\section{Capacitance of a thin line centred between two ground planes}

A conducting strip of width $w$ and zero thickness lies midway between two parallel grounded planes a distance $b$ apart. Its capacitance per unit length is
\begin{equation}
\frac{C}{L}=4\varepsilon\,\frac{K(k)}{K(k')},\qquad
k=\tanh\frac{\pi w}{2b},\qquad k'=\operatorname{sech}\frac{\pi w}{2b}.
\label{result}
\end{equation}
The derivation constructs the potential from an analytic function, proves that this potential is the solution, and reads off the charge.

\subsection{Premises and conventions}

\begin{itemize}
\item The strip and the planes are perfect conductors, uniform and unbounded along the line. The planes are also unbounded sideways. The problem is then two-dimensional.
\item A uniform, isotropic, linear dielectric of permittivity $\varepsilon$ fills the space between the planes and contains no free charge.
\item In the cross-section, $z=x+iy$. The planes are $y=\pm b/2$, and the strip is $y=0$, $|x|\le w/2$.
\item The strip has potential $V_0$ and the planes have potential $0$. The potential $\Phi$ is continuous up to the conductors and tends to $0$, uniformly in $y$, as $|x|\to\infty$.
\item $C=Q/V_0$, where $Q$ is the charge on both faces of a length $L$ of strip.
\end{itemize}

The complete elliptic integral is written as a function of the modulus $k$, with $0<k<1$:
\begin{equation}
K(k)=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}},\qquad k'=\sqrt{1-k^2}.
\label{Kdef}
\end{equation}
For $k=\tanh(\pi w/2b)$, the identity $1-\tanh^2=\operatorname{sech}^2$ gives the $k'$ of \eqref{result}.

\subsection{Step 1: the potential is unique}

Between the planes and outside the strip, $\Phi$ obeys Laplace's equation. Let $d$ be the difference of two solutions. It is harmonic, vanishes on all conductors and tends to $0$ as $|x|\to\infty$. Apply the maximum principle to the part of the region with $|x|<X$. There $|d|$ cannot exceed its largest value on the two cuts $x=\pm X$, and this value tends to $0$ as $X\to\infty$. Hence $d=0$ everywhere. Any function that meets the conditions is therefore the potential.

\subsection{Step 2: from the upper gap to a half-plane}

Take the upper gap $0<y<b/2$ and set
\begin{equation}
\zeta=\tanh\frac{\pi z}{b}.
\label{map1}
\end{equation}
The imaginary part is
\begin{equation}
\operatorname{Im}\zeta=\frac{\sin(2\pi y/b)}{\cosh(2\pi x/b)+\cos(2\pi y/b)},
\end{equation}
which is positive because $0<2\pi y/b<\pi$. The upper gap thus goes into the upper half of the $\zeta$ plane. Its boundary goes to the real axis as follows.

\begin{itemize}
\item On $y=0$, $\zeta=\tanh(\pi x/b)$. The strip becomes $|\zeta|\le k$ with $k=\tanh(\pi w/2b)$, and the open parts beside it become $k<|\zeta|<1$.
\item On $y=b/2$, $\zeta=\coth(\pi x/b)$. The plane becomes $|\zeta|>1$, with the point $x=0$ at $\zeta=\infty$.
\item As $x\to\pm\infty$, $\zeta\to\pm1$ uniformly in $y$, because $|\zeta\mp1|\le 2/(e^{2\pi|x|/b}-1)$.
\end{itemize}

\subsection{Step 3: an analytic function with the right boundary values}

Define, for $\zeta$ in the upper half-plane,
\begin{equation}
u(\zeta)=\int_0^{\zeta/k} f(s)\,ds,\qquad
f(s)=\frac{1}{\sqrt{(1-s^2)(1-k^2s^2)}},\qquad f(0)=1.
\label{udef}
\end{equation}
The branch points $s=\pm1,\pm1/k$ lie on the real axis, so $f$ is analytic in the upper half-plane and the integral does not depend on the path. At the branch points $f$ diverges as an inverse square root, which is integrable, so $u$ is continuous there. The values on the real axis follow interval by interval.

\textbf{The strip, $-1<s<1$.} Here $f$ is real and positive. By \eqref{Kdef}, $u$ is real and rises from $-K(k)$ to $K(k)$.

\textbf{The open part, $1<s<1/k$.} Passing above $s=1$ turns the phase of $1-s$ from $0$ to $-\pi$, so $1/\sqrt{1-s}$ becomes $i/\sqrt{s-1}$. Therefore
\begin{equation}
f(s)=\frac{i}{\sqrt{(s^2-1)(1-k^2s^2)}} .
\end{equation}
The real part of $u$ stays at $K(k)$, while its imaginary part rises from $0$. To find the total rise, substitute $s=(1-k'^2\tau^2)^{-1/2}$, for which
\begin{equation}
s^2-1=\frac{k'^2\tau^2}{1-k'^2\tau^2},\quad
1-k^2s^2=\frac{k'^2(1-\tau^2)}{1-k'^2\tau^2},\quad
ds=\frac{k'^2\tau\,d\tau}{(1-k'^2\tau^2)^{3/2}} .
\end{equation}
The limits $s=1$ and $s=1/k$ become $\tau=0$ and $\tau=1$, and
\begin{equation}
\int_1^{1/k}\frac{ds}{\sqrt{(s^2-1)(1-k^2s^2)}}
=\int_0^1\frac{d\tau}{\sqrt{(1-\tau^2)(1-k'^2\tau^2)}}=K(k').
\label{rise}
\end{equation}

\textbf{The plane, $s>1/k$.} Passing above $s=1/k$ gives a second factor $i$. Now $f$ is real and negative, so $\operatorname{Im}u$ stays at $K(k')$.

\textbf{Negative $s$.} From $f(-\bar s)=\overline{f(s)}$ follows $u(-\bar\zeta)=-\overline{u(\zeta)}$. The imaginary part is the same at mirror points, and the real part changes sign.

\textbf{The point at infinity.} For large $|s|$, $|f|$ is bounded by a constant times $|s|^{-2}$. Hence $u$ has one limit as $\zeta\to\infty$ in the half-plane, and its imaginary part there is $K(k')$.

In summary, $\operatorname{Im}u=0$ on the strip, $\operatorname{Im}u=K(k')$ on the plane, and $\operatorname{Re}u=\pm K(k)$ on the open parts to the right and left of the strip.

\subsection{Step 4: the potential}

For $0\le y\le b/2$ set
\begin{equation}
\Phi=V_0\left[1-\frac{\operatorname{Im}u}{K(k')}\right],\qquad \Phi(x,-y)=\Phi(x,y).
\label{phi}
\end{equation}
This function meets every condition:

\begin{itemize}
\item In the upper gap it is harmonic, since $u$ is an analytic function of $z$. By reflection the same holds in the lower gap.
\item It equals $V_0$ on the strip and $0$ on both planes.
\item As $x\to\pm\infty$, $\zeta\to\pm1$ and $\operatorname{Im}u\to K(k')$, so $\Phi\to0$ uniformly in $y$.
\item It is harmonic across the open parts of $y=0$. On the right-hand part $u-K(k)$ is purely imaginary. The Schwarz reflection principle then continues $u$ analytically to the lower side by $u(\bar z)-K(k)=-\overline{\left[u(z)-K(k)\right]}$. The continuation has the same imaginary part at $\bar z$ as at $z$, which is the even extension in \eqref{phi}. On the left-hand part $-K(k)$ replaces $K(k)$.
\end{itemize}

By Step 1, \eqref{phi} is the potential.

\subsection{Step 5: the charge}

Gauss's law gives the charge density on the upper face as $-\varepsilon\,\partial\Phi/\partial y$ at $y=0^+$. The Cauchy--Riemann equation $\partial(\operatorname{Im}u)/\partial y=\partial(\operatorname{Re}u)/\partial x$ turns this into a derivative along the strip. The lower face carries the same density by symmetry, so the two faces together have
\begin{equation}
\sigma(x)=\frac{2\varepsilon V_0}{K(k')}\,\frac{d(\operatorname{Re}u)}{dx}.
\label{sigma}
\end{equation}
Along the strip $\operatorname{Re}u$ rises from $-K(k)$ to $K(k)$. Hence
\begin{equation}
\frac{Q}{L}=\int_{-w/2}^{w/2}\sigma\,dx
=\frac{2\varepsilon V_0}{K(k')}\left[K(k)-(-K(k))\right]=4\varepsilon V_0\frac{K(k)}{K(k')}.
\end{equation}
Division by $V_0$ gives \eqref{result}.

The density itself follows from the chain rule. With $s=\zeta/k$ and $d\zeta/dx=(\pi/b)(1-\zeta^2)$,
\begin{equation}
\frac{d(\operatorname{Re}u)}{dx}
=\frac{\pi}{b}\sqrt{\frac{1-\zeta^2}{k^2-\zeta^2}}
=\frac{\pi}{b}\,\frac{\cosh(\pi w/2b)}{\sqrt{\sinh^2(\pi w/2b)-\sinh^2(\pi x/b)}} .
\label{density}
\end{equation}
It diverges at the strip edges as the inverse square root of the distance to the edge, so the total charge is finite.

\subsection{Check: rebuilding the strip potential from its charge}

A line charge $\lambda$ per unit length at $z=x'$ on the midplane has the potential
\begin{equation}
\varphi=-\frac{\lambda}{2\pi\varepsilon}\ln\left|\tanh\frac{\pi(z-x')}{2b}\right| .
\label{line}
\end{equation}
Between the planes the hyperbolic tangent has a single zero, at $z=x'$, and no pole. Near that zero $\varphi$ has the logarithm of a line charge $\lambda$. On $y=\pm b/2$ the modulus of the hyperbolic tangent is $1$, so the planes are at zero potential.

Superpose \eqref{line} with the density \eqref{sigma}. The sum and $\Phi$ have the same jump of normal derivative across the strip. Their difference is harmonic across it, bounded at the two edges, zero on the planes and zero at $|x|\to\infty$. It therefore vanishes, and the sum at the strip centre must be $V_0$.

To evaluate the sum there, put $\tanh(\pi x'/b)=k\sin\theta$, which gives $d(\operatorname{Re}u)=d\theta/\sqrt{1-k^2\sin^2\theta}$. With $\coth(X/2)=(1+\operatorname{sech}X)/\tanh X$, the condition becomes
\begin{equation}
J(k)\equiv\int_0^{\pi/2}
\frac{\ln\dfrac{1+\sqrt{1-k^2\sin^2\theta}}{k\sin\theta}}{\sqrt{1-k^2\sin^2\theta}}\,d\theta
=\frac{\pi}{2}K(k').
\label{J}
\end{equation}
For $k=$ 0.6, numerical integration gives $J=$ 3.13421, and the right-hand side is 3.13421. A wrong factor in \eqref{sigma} would break this equality.

\subsection{Wide strips}

For $w/b\to\infty$, $k'\to0$. The substitution $s=\sin\theta$, followed by $t=\cot\theta$, changes \eqref{Kdef} into
\begin{equation}
K(k)=\int_0^\infty\frac{dt}{\sqrt{(1+t^2)(t^2+k'^2)}}
=2\int_0^{\sqrt{k'}}\frac{dt}{\sqrt{(1+t^2)(t^2+k'^2)}} .
\label{half}
\end{equation}
The second form holds because $t\to k'/t$ leaves the integrand with its differential unchanged in magnitude and exchanges the ranges below and above $\sqrt{k'}$. In the last integral $1\le1+t^2\le1+k'$, so
\begin{equation}
\frac{S}{\sqrt{1+k'}}\le K(k)\le S,\qquad
S=2\operatorname{arsinh}\frac{1}{\sqrt{k'}}
=\ln\frac{4}{k'}+2\ln\frac{1+\sqrt{1+k'}}{2}.
\label{bounds}
\end{equation}
The two bounds differ by at most $Sk'/2$, which tends to $0$, and the last logarithm in \eqref{bounds} also tends to $0$. Hence $K(k)-\ln(4/k')\to0$.

For the denominator, $k^2\le1-k'^2s^2\le1$ in the integral for $K(k')$ gives
\begin{equation}
\frac{2k}{\pi}\le\frac{1}{K(k')}\le\frac{2}{\pi},\qquad
1-k=\frac{k'^2}{1+k}\le k'^2 .
\end{equation}
Replacing $1/K(k')$ by $2/\pi$ thus changes the ratio by at most $(2/\pi)K(k)\,k'^2$. This tends to $0$, because $K(k)$ grows as a logarithm of $1/k'$. Finally,
\begin{equation}
\ln\frac{4}{k'}=\ln\left(4\cosh\frac{\pi w}{2b}\right)
=\frac{\pi w}{2b}+\ln2+\ln\left(1+e^{-\pi w/b}\right),
\end{equation}
where the last term tends to $0$. Multiplication by $4\varepsilon\cdot2/\pi$ gives
\begin{equation}
\frac{C}{L}-4\varepsilon\left[\frac{w}{b}+\frac{2}{\pi}\ln2\right]\longrightarrow0
\qquad\left(\frac{w}{b}\to\infty\right).
\label{wide}
\end{equation}
The first term in the bracket is the parallel-plate value: two faces of width $w$, each across a gap $b/2$, give $2\varepsilon w/(b/2)=4\varepsilon w/b$. The second term is the contribution of the two edges. It equals the parallel-plate capacitance of an extra width
\begin{equation}
\Delta=\frac{b\ln2}{\pi}
\label{delta}
\end{equation}
at each edge.

The full result \eqref{result} merges with the wide-strip expression \eqref{wide} well before $w$ reaches $b$, and falls below it for narrow strips. Both are plotted as $C/(\varepsilon L)$ against $w/b$, together with the parallel-plate term $4w/b$. That term alone stays well below the full result over the whole range shown.

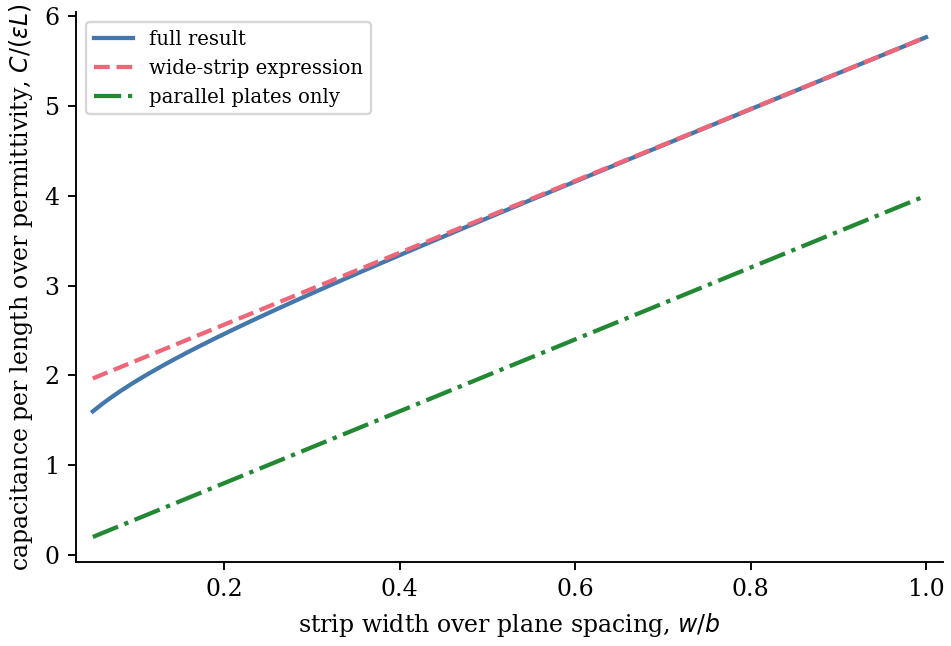

\subsection{Numerical illustration}

Take an aluminium line of width $w=$ 5 $\mu$m between planes $b=$ 1 $\mu$m apart, modelled as a perfectly conducting strip of zero thickness. The dielectric is a model film with an assumed relative permittivity of 3. No property of aluminium enters \eqref{result}, because the line acts as an equipotential.

The argument $\pi w/2b$ is 7.854, which gives the complementary modulus $k'=$ 7.76 × 10⁻⁴. The elliptic integrals are $K(k)=$ 8.5471 and $K(k')=$ 1.5708. Equation \eqref{result} then yields
\begin{center}
$C/L=$ 578.1 pF/m.
\end{center}

The parallel-plate term $4\varepsilon w/b$ supplies 531.3 pF/m. The remaining 46.9 pF/m, or 8.1\% of the total, comes from the edges. By \eqref{delta} each edge acts as an extra width of 221 nm. The wide-strip expression in \eqref{wide} gives 578.1 pF/m and differs from \eqref{result} by less than one part per million for this geometry.